Edge-state localisation and splitting in a dimerised photonic chain

1. Premises and conventions

Take 2N identical, lossless, single-mode waveguides side by side, all running along z. Group them into N dimers. Dimer n holds a left guide with amplitude a_n and a right guide with amplitude b_n, where n = 1, …, N. The premises are:

• Each guide couples to its nearest neighbours alone.
• The coupling inside a dimer is t₁ and the coupling between adjacent dimers is t₂. Both are real, constant along z, and satisfy 0 < t₁ < t₂.
• The guide modes are treated as orthogonal, so |a_n|² and |b_n|² are the powers in the guides.
• Fields vary as exp[i(βz − ωt)], and β₀ is the propagation constant of an isolated guide.

The coupled-mode equations are then

da_n/dz = i(β₀ a_n + t₁ b_n + t₂ b_(n−1))
db_n/dz = i(β₀ b_n + t₁ a_n + t₂ a_(n+1))

The array has no guides beyond its ends, so b_0 = 0 and a_(N+1) = 0.

A supermode has all amplitudes proportional to exp(iβz). With ε = β − β₀, the equations become

ε a_n = t₁ b_n + t₂ b_(n−1)   (1)
ε b_n = t₁ a_n + t₂ a_(n+1)   (2)

Write H for the real symmetric matrix on the right-hand side. A chain of identical resonators whose amplitudes obey the same equations with d/dz replaced by −d/dt, and β₀ by ω₀, has the same matrix problem with ε = ω − ω₀. Every formula for ε below then gives a frequency shift, with t₁ and t₂ as coupling rates.

Throughout, r = t₁/t₂, so 0 < r < 1.

2. One end: the decay factor

Let the chain start at n = 1 and continue without end to the right.

Pause and predict: if a mode has ε = 0, how are the amplitudes in successive dimers related?

With ε = 0, equation (2) reads 0 = t₁ a_n + t₂ a_(n+1), so

a_(n+1) = −r a_n.

Equation (1) reads 0 = t₁ b_n + t₂ b_(n−1). Since b_0 = 0, it gives b_1 = 0, then b_2 = 0, and so on. The mode lives on the left guides of the dimers:

a_n = a_1 (−r)^(n−1),  b_n = 0.

The amplitude shrinks by r per dimer and changes sign each time. The power shrinks by r² per dimer. For unit total power, the geometric series gives

a_1² (1 + r² + r⁴ + …) = a_1²/(1 − r²) = 1,

so the first guide carries the fraction 1 − r² of the power. The amplitude falls by a factor e over 1/ln(1/r) dimers.

A chain that ends on the right has the mirror image of this mode, living on the right guides b_n.

3. Two ends: a first estimate of the splitting

Now restore the finite chain. Cut the two end modes to N dimers and normalise them:

L: a_n = C (−r)^(n−1), b_n = 0
R: b_n = C (−r)^(N−n), a_n = 0

with C² = (1 − r²)/(1 − r^(2N)).

Pause and predict: H is about to act on R. On how many guides will the result be nonzero?

H connects left guides to right guides, so H R lives on the left guides. For n ≥ 2 its value there is

C [t₁(−r)^(N−n) + t₂(−r)^(N−n+1)] = C (−r)^(N−n) (t₁ − t₂ r) = 0.

For n = 1 the second term is missing because b_0 = 0, and C t₁(−r)^(N−1) remains. So the answer is one guide, the first. Taking the product with L gives

h = L·H R = C² t₁ (−r)^(N−1) = (−1)^(N−1) t₂ r^N (1 − r²)/(1 − r^(2N)).

The diagonal elements L·H L and R·H R vanish, since H turns left guides into right guides and the reverse. In the space spanned by L and R, the matrix has zeros on the diagonal and h off it, with eigenvalues ±|h|. The estimated splitting is 2|h|.

This is a projection onto two trial modes. Section 4 finds the two end supermodes from equations (1) and (2) themselves, and Section 7 settles the limit of a long chain.

4. The end modes of the finite chain

Each end mode must acquire a part that makes it vanish at the missing guide beyond the far end. Hyperbolic sines do this. Try, with κ > 0,

a_n = (−1)^n A sinh[(N+1−n)κ]
b_n = (−1)^n B sinh(nκ)   (3)

Both end conditions hold: a_(N+1) = 0 and b_0 = 0.

Insert (3) in (1) and cancel (−1)^n. The term b_(n−1) carries the opposite sign, so

ε A sinh[(N+1−n)κ] = B {t₁ sinh(nκ) − t₂ sinh[(n−1)κ]}.   (4)

Pause and predict: the left side vanishes at n = N+1. What must t₁ and t₂ satisfy for the bracket on the right to vanish there too?

The condition is

t₁ sinh[(N+1)κ] = t₂ sinh(Nκ), or r = sinh(Nκ)/sinh[(N+1)κ].   (5)

To see that (5) makes (4) hold for every n, use 2 sinh x sinh y = cosh(x+y) − cosh(x−y):

sinh(Nκ) sinh(nκ) − sinh[(N+1)κ] sinh[(n−1)κ]
= ½{cosh[(N+2−n)κ] − cosh[(N−n)κ]}
= sinh κ sinh[(N+1−n)κ].

The terms in cosh[(N+n)κ] have cancelled. Multiply by t₂/sinh[(N+1)κ] and use (5):

t₁ sinh(nκ) − t₂ sinh[(n−1)κ] = g sinh[(N+1−n)κ],   (6)

where

g = t₂ sinh κ / sinh[(N+1)κ].   (7)

Equation (4) therefore reduces to εA = gB.

Next insert (3) in (2):

ε B sinh(nκ) = A {t₁ sinh[(N+1−n)κ] − t₂ sinh[(N−n)κ]}.

The bracket is the left side of (6) with n replaced by N+1−n, so it equals g sinh(nκ). Hence εB = gA.

Pause and predict: what do εA = gB and εB = gA imply together?

They imply ε² = g². The two supermodes are

ε = +g with B = A,  and  ε = −g with B = −A.

The splitting of the propagation constants is

δβ = 2g = 2 t₂ sinh κ / sinh[(N+1)κ].   (8)

Test this on one dimer. For N = 1, condition (5) gives r = sinh κ/sinh 2κ, so (8) gives δβ = 2 t₂ r = 2t₁, the splitting of two coupled guides.

5. When does κ exist?

Consider the right side of (5) as a function of κ. Its logarithmic derivative is

N coth(Nκ) − (N+1) coth[(N+1)κ].

The function x coth x has derivative (sinh x cosh x − x)/sinh² x. This is positive for x > 0, because sinh x cosh x = ½ sinh 2x > x. So x coth x increases, and the logarithmic derivative above is negative. The right side of (5) falls steadily from N/(N+1) at κ → 0 to 0 at κ → ∞. There is one solution κ > 0 if

r < N/(N+1),   (9)

and none otherwise. For any fixed r < 1, a long enough chain meets (9).

6. The pair lies in the gap

In an endless chain, Bloch waves with phase θ per dimer have a_n = a e^(inθ) and b_n = b e^(inθ). Equations (1) and (2) give

ε² = (t₁ + t₂ e^(−iθ))(t₁ + t₂ e^(iθ)) = t₁² + t₂² + 2t₁t₂ cos θ.

The smallest |ε| is t₂ − t₁, reached at θ = π. No Bloch wave has |ε| < t₂ − t₁.

Pause and predict: the end modes alternate in sign like θ = π, but they also decay. What should replace cos θ?

The replacement is −cosh κ. To prove it, set P = (N+1)κ and Q = Nκ, so that sinh Q = sinh P cosh κ − cosh P sinh κ. Then

sinh² P + sinh² Q − 2 sinh P sinh Q cosh κ
= (sinh Q − sinh P cosh κ)² − sinh² P sinh² κ
= (cosh² P − sinh² P) sinh² κ = sinh² κ.

Multiply by t₂²/sinh² P and use (5) and (7):

g² = t₁² + t₂² − 2t₁t₂ cosh κ.

Since cosh κ > 1, it follows that g < t₂ − t₁. Both supermodes lie inside the gap.

7. The long chain

Put q = e^(−κ), so 0 < q < 1. Equations (5) and (7) become

r = q (1 − q^(2N))/(1 − q^(2N+2))   (10)
g = t₂ q^N (1 − q²)/(1 − q^(2N+2))   (11)

Pause and predict: if q^(2N) tends to zero, what does (10) say about q?

It says q → r. But (11) contains q^N, and a small error in q is raised to the power N. The limit needs more care.

First, q stays away from 1. The right side of (10) increases with q, by Section 5. It also increases with N at fixed q, because

(1 − q^(2N))/(1 − q^(2N+2)) = 1 − (1 − q²)/(q^(−2N) − q²),

and the subtracted fraction shrinks as N grows. So, at fixed r, the solution q decreases when N increases. From some N onward, q ≤ Q₀ with a fixed Q₀ < 1.

Second, (10) can be written as

q/r = 1 + q^(2N)(1 − q²)/(1 − q^(2N)).

Hence q > r. With ln(1+x) ≤ x,

0 < N ln(q/r) ≤ N Q₀^(2N)/(1 − Q₀^(2N)).

The right side tends to zero as N → ∞. Therefore q → r and also (q/r)^N → 1. Equation (11) then gives the leading form

δβ ≃ 2 t₂ r^N (1 − r²),   (12)

where ≃ means that the ratio of the two sides tends to 1 as N → ∞ at fixed r < 1. The estimate 2|h| of Section 3 has the same leading form, since r^(2N) → 0.

Each factor can be traced in Section 3. The coupling of the two end modes acts through the first guide. Normalisation supplies 1 − r², and the tail of the far mode there supplies r^(N−1). The factor t₁ = t₂ r completes r^N.

8. What the splitting does along z

Call the normalised supermodes ψ₊ and ψ₋, with equal A in (3). Define

φ_a = (ψ₊ + ψ₋)/√2,  φ_b = (ψ₊ − ψ₋)/√2.

Because B = ±A, φ_a lives on the left guides of the dimers and is largest in the first guide of the array. Its mirror partner φ_b lives on the right guides and is largest in the last guide, up to an overall sign.

Pause and predict: launch φ_a at z = 0. Where is the light when the two supermodes have slipped by a phase π?

The field at z is

e^(iβ₀z)(e^(igz) ψ₊ + e^(−igz) ψ₋)/√2 = e^(iβ₀z)[cos(gz) φ_a + i sin(gz) φ_b].

All power is in φ_b when gz = π/2. The transfer length is

z_t = π/(2g) = π/δβ.   (13)

By (12), one more dimer multiplies the splitting by r and the transfer length by 1/r in the long-chain limit.

9. Numerical illustration: a silicon nitride guide array

Take a model array of silicon nitride guides at a vacuum wavelength λ = 780 nm, with N = 4 dimers. The assumed couplings are t₁ = 2 mm⁻¹ and t₂ = 5 mm⁻¹. The results belong to this model.

The ratio is r = 0.40, which satisfies (9). In a chain with one end, the first guide would carry the power fraction 1 − r² = 0.840, and the amplitude would fall by e over 1.09 dimers.

Pause and predict: use (12) to find the splitting before reading on.

Leading form (12): δβ = 0.2150 mm⁻¹.
Solving (5) gives κ = 0.91574 and q = 0.40022.
Equation (8) with this κ: δβ = 0.2155 mm⁻¹.
Direct diagonalisation of H: δβ = 0.2155 mm⁻¹.

The leading form differs from the value of (8) by 0.21 percent. Each supermode is shifted from β₀ by g = 0.108 mm⁻¹, inside the gap edge t₂ − t₁ = 3.0 mm⁻¹.

Compared with the full splitting (8), both the estimate 2|h| of Section 3 and the leading form (12) fall short as t₁ grows, the leading form by more. The splittings are plotted against t₁ with N = 4 and t₂ = 5 mm⁻¹ held fixed. At the marked coupling of this array, t₁ = 2 mm⁻¹, the three curves nearly coincide.

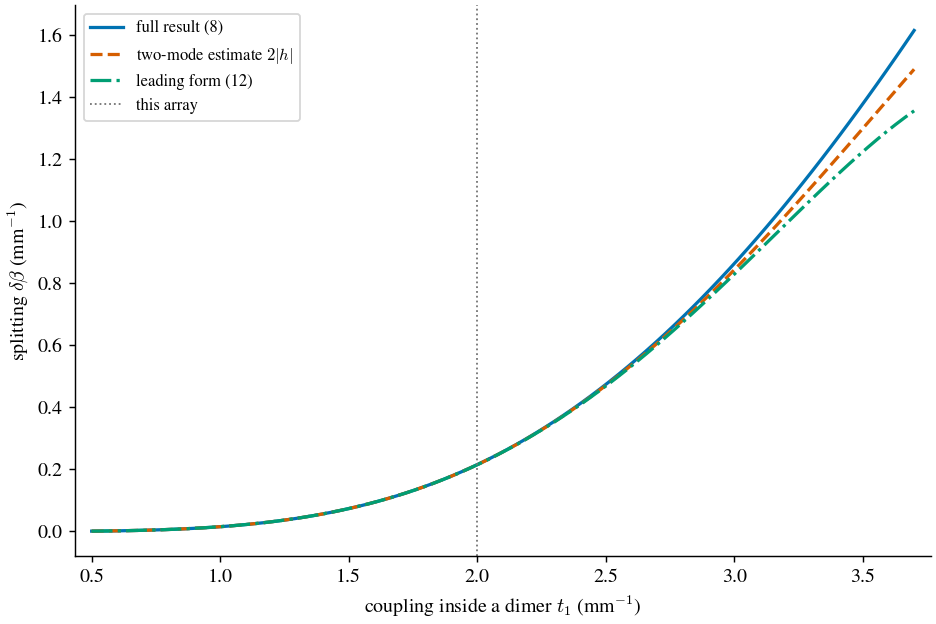

With β = 2πn_eff/λ, the effective indices of the two supermodes differ by

Δn_eff = λ δβ/(2π) = 2.68 × 10⁻⁵.

By (13), light launched in φ_a reaches φ_b after z_t = 14.6 mm.